# Reading a map of complex wave numbers

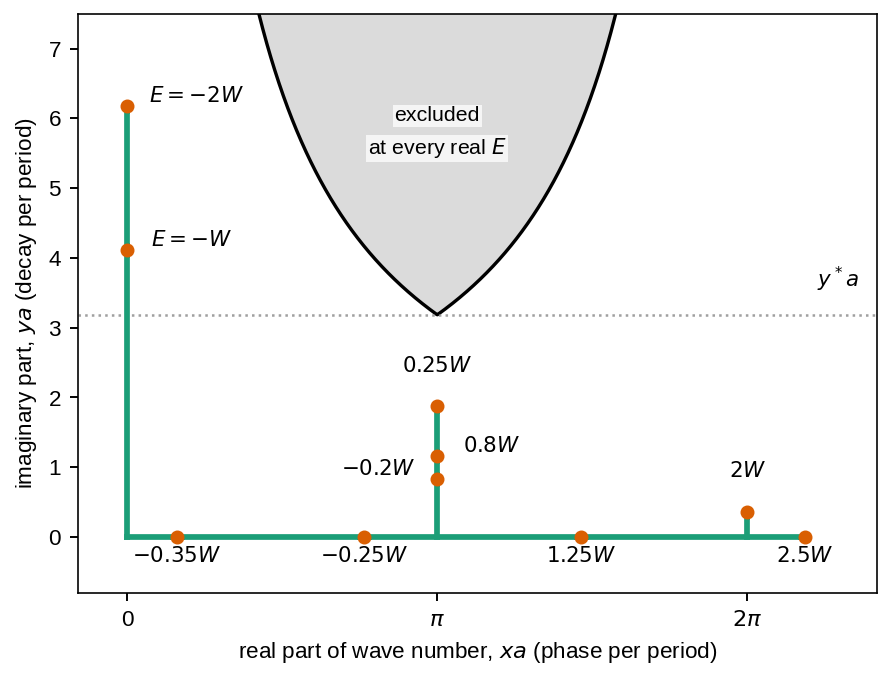

Send an electron into a long one-dimensional model crystal from the left and slowly raise its energy $E$. The potential alternates between $-W$ and $+W$ in steps of equal width, with period $a$. Here $W=20\,t/a^2$, where $t=\hbar^2/2m$. The green path comes from solving the wave equation exactly for this potential.

**1. Read a dot as an instruction.** Write the wave number as $k=x+iy$. Crossing one period multiplies the wave by $e^{ixa}e^{-ya}$: the horizontal position gives its phase, the height its decay. Energy has no axis, so follow the labels.

**2. Enter at the upper left.** At $E=-2W$ the electron fades steeply without changing phase from period to period. A uniform potential at the mean value, zero, would give $ya=\sqrt{40}\approx6.3$. The dot lies slightly lower. As $E$ rises, the electron slides down to the axis.

**3. Travel along the floor.** On the horizontal green line $y=0$: the wave crosses period after period without fading. These stretches are the bands.

**4. Climb a stem and come back.** At $xa=\pi$ the electron enters a gap. Follow the three labels there in order of energy: it climbs, turns round and descends the same line. A height on this stem below the tip therefore belongs to two energies.

At $0.25W$, $ya\approx1.9$, so the probability density falls by a factor $e^{-2ya}=e^{-3.8}\approx0.02$ per period. Now read the dot at $2W$. There the electron needs about five periods to fade as much as it just did in one.

**5. Test the path against the grey region.** The first stem crosses the dotted line freely, but the stem at $\pi$ stays below it. The reason lies in the kinetic energy. For a plane-wave component with real wave number $q$ and decay $y$, it is $t(q+iy)^2$, with imaginary part $2tqy$. A real $E$ cannot cancel this; only the potential can compensate, by mixing components, and its strength is at most $W$. Hence

$$2t\,y\,d\le W,$$

where $d$ is the distance from $x$ to the nearest multiple of $2\pi/a$. At $xa=0$, $d=0$ and there is no ceiling. At $xa=\pi$, $d$ is largest and the ceiling is $y^*a=20/2\pi\approx3.2$. The electron's highest point there is only about 60% of that: the grey region marks what is impossible, and the white region is not all used.

**6. Use the grey region to rule out a flat band.** In a flat band, one energy would hold along a whole stretch of the floor. The condition for a solution at fixed $E$ is an analytic function of $k$ equal to zero. If it vanished along a stretch, it would vanish everywhere, including inside the grey region, where no solution exists. So our electron can move along the floor only if its energy changes.